Kanamori screening at a two-dimensional band edge

The attempt below is wrong: it takes the zero-density limit in two dimensions, where the pair sum diverges.

Premises

Take a Hubbard model at zero temperature with repulsion U > 0, nearest-neighbour hopping of magnitude t, and band energy ε measured from the bottom. N(E) is the density of states per site and spin. Keep particle-particle ladders, and let a pair of zero total momentum and energy represent all pairs. It scatters into empty states (k, −k) at cost 2ε. Then U_eff = U − UG₀U_eff, so

U_eff = U/(1 + UG₀) < 1/G₀,
G₀ = ∫ N(E) dE/(2E) over E > E_F.

Take the spin susceptibility to be enhanced by the Stoner factor S = 1/[1 − U_eff N(E_F)].

The wrong attempt

Step 1. On the simple cubic lattice N ∝ √E at the edge, so G₀ converges at E_F = 0. The zone integral gives the dilute bound U_eff < 7.91t.

Step 2. On the fcc lattice with hopping element +t, cube edge a and (x, y, z) = ka/2,

ε = 4t(1 + cos x cos y + cos y cos z + cos z cos x).

This vanishes along the line x = 0, y = π.

Predict: in how many directions does the energy rise?

In two. With y = π + η,

ε ≈ 2t[(1 − cos z)x² + (1 + cos z)η²].

Each slice with sin z ≠ 0 is a two-dimensional band with a constant density of states at its edge.

Step 3. "The gas is dilute, so set E_F = 0 here too." Then G₀ ∝ ∫ dE/E = ∞.

Wrong answer: U_eff = 0 and S = 1 at any small density, for any U.

The symptom

Predict: how large can G₀ be when E_F > 0?

Empty states have E > E_F and N integrates to 1, so G₀ < 1/(2E_F). Hence U_eff/U → 1 as U → 0 at fixed density. The attempt has lost even first-order perturbation theory.

The faulty line

It is Step 3. The divergence comes from states below E_F, which are occupied and must be excluded.

The mended derivation

Predict: what is G₀ for a two-dimensional model band with N = 1/W on 0 < E < W?

It is ln(W/E_F)/(2W): the density survives in a logarithm.

For fcc, let g(v) be the zone average of 1/(v + ε/4t). Integrating over x and y gives

g(v) = [4/(π²v)] ∫ K(−4(v + sin²z)/v²) dz, z from 0 to π/2,

where K(m) is the complete elliptic integral of the first kind with parameter m. From here on, assume E_F ≪ t and drop terms of g that vanish as v → 0:

g = [3/(4π²)] ln²(16/v).

At v = −E/4t − i0, Im g = 4πtN(E), which gives the band-edge peak

N(E) = [3/(8π²t)] ln(64t/E).

Put L = ln(64t/E_F), v = E_F/4t and s = E/E_F. With θ the unit step,

g − 8tG₀ = [3/(2π²)] ∫ (L − ln s)[1/(1 + s) − θ(s − 1)/s] ds = 1/4,

integrated over s > 0. Therefore

G₀ = (3L²/π² − 1)/(32t).

Predict: does the peak force U_eff N(E_F) above 1 as E_F → 0?

No: U_eff N(E_F) < 12L/(3L² − π²) ≈ 4/L, which vanishes logarithmically.

The size of the error

Take E_F = 0.04t and an assumed U = 16t. The model then has 3E_F(L + 1)/(4π²t) = 0.025 electrons per site and G₀ = 0.49/t. Thus U_eff = 1.8t instead of 0, and S = 2.0 instead of 1. The attempt underestimates the susceptibility by 51%.

How dilute must the gas be before the attempt's S = 1 becomes a good answer? The plot shows S from the mended small-E_F formulas against E_F on a logarithmic axis, for U = 4t, U = 16t and the bound U → ∞, where U_eff = 1/G₀. The curves draw together as E_F falls, but S − 1 vanishes only as 4/L, so all three are still well above 1 at E_F = 1 × 10⁻⁶t.

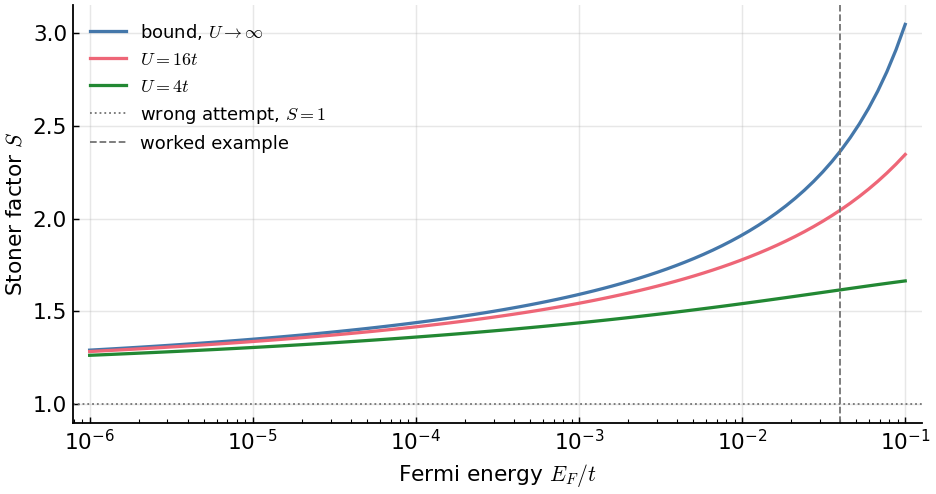

